# Margin comments on the accelerator concentration of greatest hysteresis

**The line annotated.** *"On an initially clean surface, the hysteresis at a given potential is greatest at*
$$c^*=\frac{\ln(t_2/t_1)}{k\,(t_2-t_1)}."$$

Here $c$ is the concentration of the accelerator MPS (3-mercapto-1-propanesulfonate) in a copper bath with a fixed amount of suppressor. The sweep starts at $t=0$, passes the chosen potential at $t_1>0$ on the way out and at $t_2>t_1$ on the way back. Deposition current densities are counted as positive.

**Beside "initially clean": what is being assumed.** The accelerator coverage $\theta$ obeys
$$\frac{d\theta}{dt}=kc\,(1-\theta),\qquad \theta(0)=0 .$$
The uptake coefficient $k$ is independent of potential, the concentration at the surface stays equal to $c$, and no adsorbed accelerator is lost. Separating variables gives $\theta=1-e^{-kct}$, so the coverage gap between the two passes is
$$G(c)=\theta(t_2)-\theta(t_1)=e^{-kct_1}-e^{-kct_2}.$$

**Beside "hysteresis": from coverage to current.** At the chosen potential let the current density be $j=j_s+A\theta$, where $j_s$ belongs to the suppressed surface and $A>0$ is the gain at full accelerator coverage. Both are taken as independent of $c$ and of sweep direction. The return reading minus the forward reading is then $H=A\,G(c)$. The background $j_s$ has cancelled, and $H$ peaks where $G$ does.

**Beside "greatest": why the stationary point is a maximum.** Differentiation gives
$$\frac{dG}{dc}=k\,e^{-kct_2}\left[t_2-t_1e^{kc(t_2-t_1)}\right].$$
The bracket is positive at $c=0$ and falls steadily with $c$. It changes sign once, from plus to minus, at $c^*$. Below $c^*$ an increase in $c$ raises the return coverage by more than the forward coverage; above $c^*$ it does the reverse.

**Beside "at a given potential": the loop area is another quantity.** Let the sweep reverse at $t_r$, and write $t_{1,2}=t_r(1\mp w)$ with $0<w<1$. Then
$$c^*=\frac{1}{kt_r}\,\frac{\operatorname{artanh}w}{w}=\frac{1}{kt_r}\left(1+\frac{w^2}{3}+\frac{w^4}{5}+\dots\right).$$
Each potential has its own $c^*$, and all of them exceed $1/(kt_r)$. If the loop area has a maximum, that maximum also lies above $1/(kt_r)$, because up to this concentration every gap is still growing.

## An exercise for the margin

The following readings are made up for the exercise and rounded as data are. A fresh, clean electrode is used in each bath. The sweep rate is 1 mV/s; the potential of interest lies 200 mV from the start, and the reversal lies 300 mV from the start. Concentrations are in mol m⁻³, which equals mmol/L.

| MPS, mol m⁻³ | forward $j$, mA cm⁻² | return $j$, mA cm⁻² |
|---|---|---|
| 0.04 | 10.4 | 15.4 |
| 0.08 | 15.5 | 19.5 |

Each current reading has an independent standard error of 0.1 mA cm⁻². Find $k$, $A$ and $c^*$, with their standard errors.

**First comment: the times.** The forward pass occurs at $t_1=$ 200 s. The return pass comes later by twice the time from the chosen potential to the reversal, so $t_2=$ 400 s. Thus $t_2=2t_1$.

**Second comment: a check before any fit.** Coverage depends on $c$ and $t$ through the product $ct$. The return reading in the first bath and the forward reading in the second share this product, so the model makes them equal. They differ by 0.1 mA cm⁻², while the standard error of their difference is 0.14 mA cm⁻². The difference is thus within one standard error. This does not test the exponential itself: any law $d\theta/dt=kc\,g(\theta)$ with the same clean start also makes $\theta$ a function of $ct$.

**Third comment: why two baths.** Write $c_1$ for the lower concentration and $x=e^{-kc_1t_1}$. The two hysteresis currents are
$$H_1=A(x-x^2),\qquad H_2=A(x^2-x^4).$$
Even with $A$ known, $H_1$ alone would leave an ambiguity, since $x$ and $1-x$ give the same value. The ratio removes both $A$ and the ambiguity:
$$\rho=\frac{H_2}{H_1}=x+x^2,\qquad x=\frac{\sqrt{1+4\rho}-1}{2}.$$
For $0<\rho<2$ this gives one $x$ between 0 and 1, hence one positive $k$.

**Fourth comment: the values.** The readings give $H_1=$ 5.0 and $H_2=$ 4.0 mA cm⁻², so $\rho=$ 0.800 and $x=$ 0.525. With $q=-\ln x=$ 0.645,
$$k=\frac{q}{c_1t_1},\qquad A=\frac{H_1}{x(1-x)},\qquad c^*=\frac{\ln2}{kt_1}=c_1\frac{\ln2}{q}.$$
Hence $k=$ 0.0806 m³ mol⁻¹ s⁻¹, $A=$ 20.0 mA cm⁻² and $c^*=$ 0.0430 mol m⁻³. At $c^*$, $x=1/2$ and the hysteresis is $A/4=$ 5.01 mA cm⁻².

The MPS concentration $c$ is varied in the plot, with $t_1=$ 200 s, $t_2=$ 400 s and the values of $k$ and $A$ just found held fixed; the curves show the accelerator's part $A\theta$ of the current density on each pass, without the background $j_s$, and their difference $H$. The hysteresis grows up to $c^*$ and then shrinks, as the return curve levels off and the forward curve catches up with it. The two measured values of $H$ lie on its curve because $k$ and $A$ were solved from them.

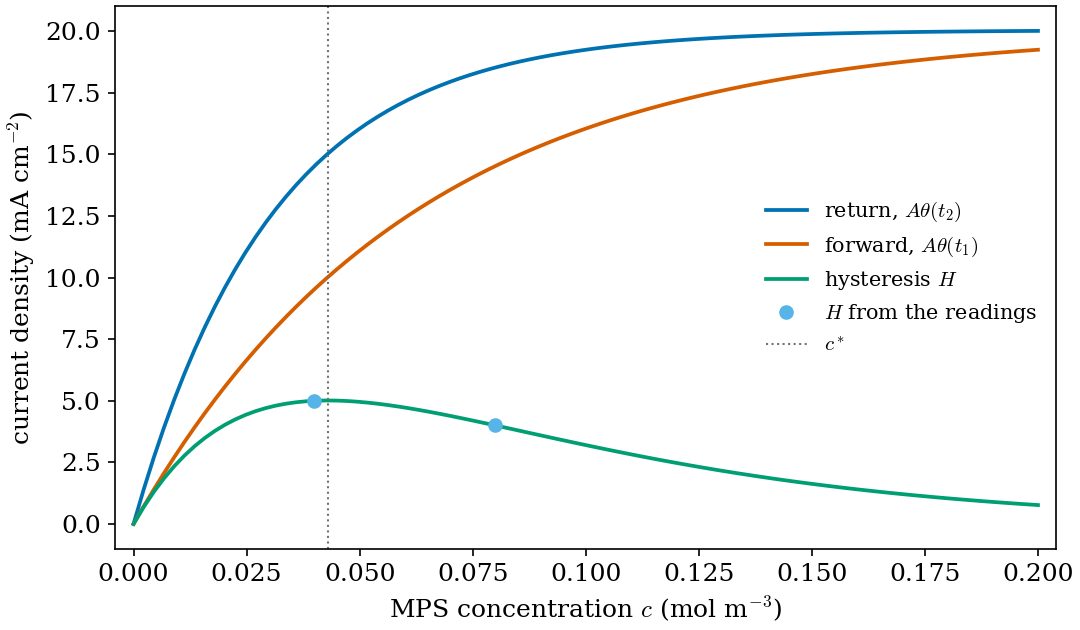

**Fifth comment: errors in $k$ and $c^*$.** From $\rho=x+x^2$ and $dx=-x\,dq$,
$$d\rho=-(x+2x^2)\,dq .$$
Dividing by $\rho$ and using $k\propto q$ gives, to first order,
$$\frac{\delta k}{k}=-g\left(\frac{\delta H_2}{H_2}-\frac{\delta H_1}{H_1}\right),\qquad g=\frac{1+x}{q(1+2x)} .$$
Each $H$ is a difference of two independent readings, so its standard error is $\sigma_H=\sqrt2\,\sigma_j$, where $\sigma_j$ is that of one reading. The two differences share no reading, and therefore
$$\frac{\sigma_k}{k}=g\,\sigma_H\sqrt{\frac1{H_1^2}+\frac1{H_2^2}} .$$
Here $g=$ 1.15, and the relative error is 5.2 %. Since $c^*\propto1/k$, its relative standard error is the same to first order.

**Sixth comment: the error in $A$ is not that of $k$.** Differentiating $\ln A=\ln H_1-\ln(x-x^2)$ and inserting $dq$ gives
$$\frac{\delta A}{A}=(1-b)\frac{\delta H_1}{H_1}+b\,\frac{\delta H_2}{H_2},\qquad b=\frac{(2x-1)(1+x)}{(1-x)(1+2x)} .$$
The weight $b$ vanishes at $x=1/2$, that is, when the first bath sits at $c^*$. There $G$ is stationary in $k$, so an error in $k$ does not reach $A$ to first order. For these readings $b=$ 0.077, and
$$\frac{\sigma_A}{A}=\sigma_H\sqrt{\frac{(1-b)^2}{H_1^2}+\frac{b^2}{H_2^2}}$$
amounts to 2.6 %.

**Answer.**

| quantity | value | standard error |
|---|---|---|
| $k$, m³ mol⁻¹ s⁻¹ | 0.0806 | 0.0042 |
| $A$, mA cm⁻² | 20.0 | 0.5 |
| $c^*$, mol m⁻³ | 0.0430 | 0.0022 |

Solving again with $\rho$ shifted down and up by one standard error, without linearising the solution for $x$, puts $c^*$ at 0.0408 and 0.0453 mol m⁻³.

**Seventh comment: scale errors.** Suppose both true concentrations are $(1+\varepsilon)$ times the stated ones. The ratio $\rho$, and with it $q$ and $A$, is unchanged; $k$ must be divided by $1+\varepsilon$, and $c^*$ multiplied by it. A common scale factor in the current readings cancels from $\rho$, so it changes $A$ but neither $k$ nor $c^*$.

**Eighth comment: if the surface was not clean.** With the same initial coverage $\theta_0<1$ in both baths, the gap becomes
$$(1-\theta_0)\left(e^{-kct_1}-e^{-kct_2}\right).$$
The inferred $k$ and $c^*$ stand, but the value found for $A$ is then that of $(1-\theta_0)A$. The four readings cannot separate these factors, because $\theta_0$ enters the currents through this product and through a constant background. A dwell $t_0$ in the bath before the sweep acts differently: it adds $t_0$ to both times, so $t_2/t_1$ changes and $c^*$ moves.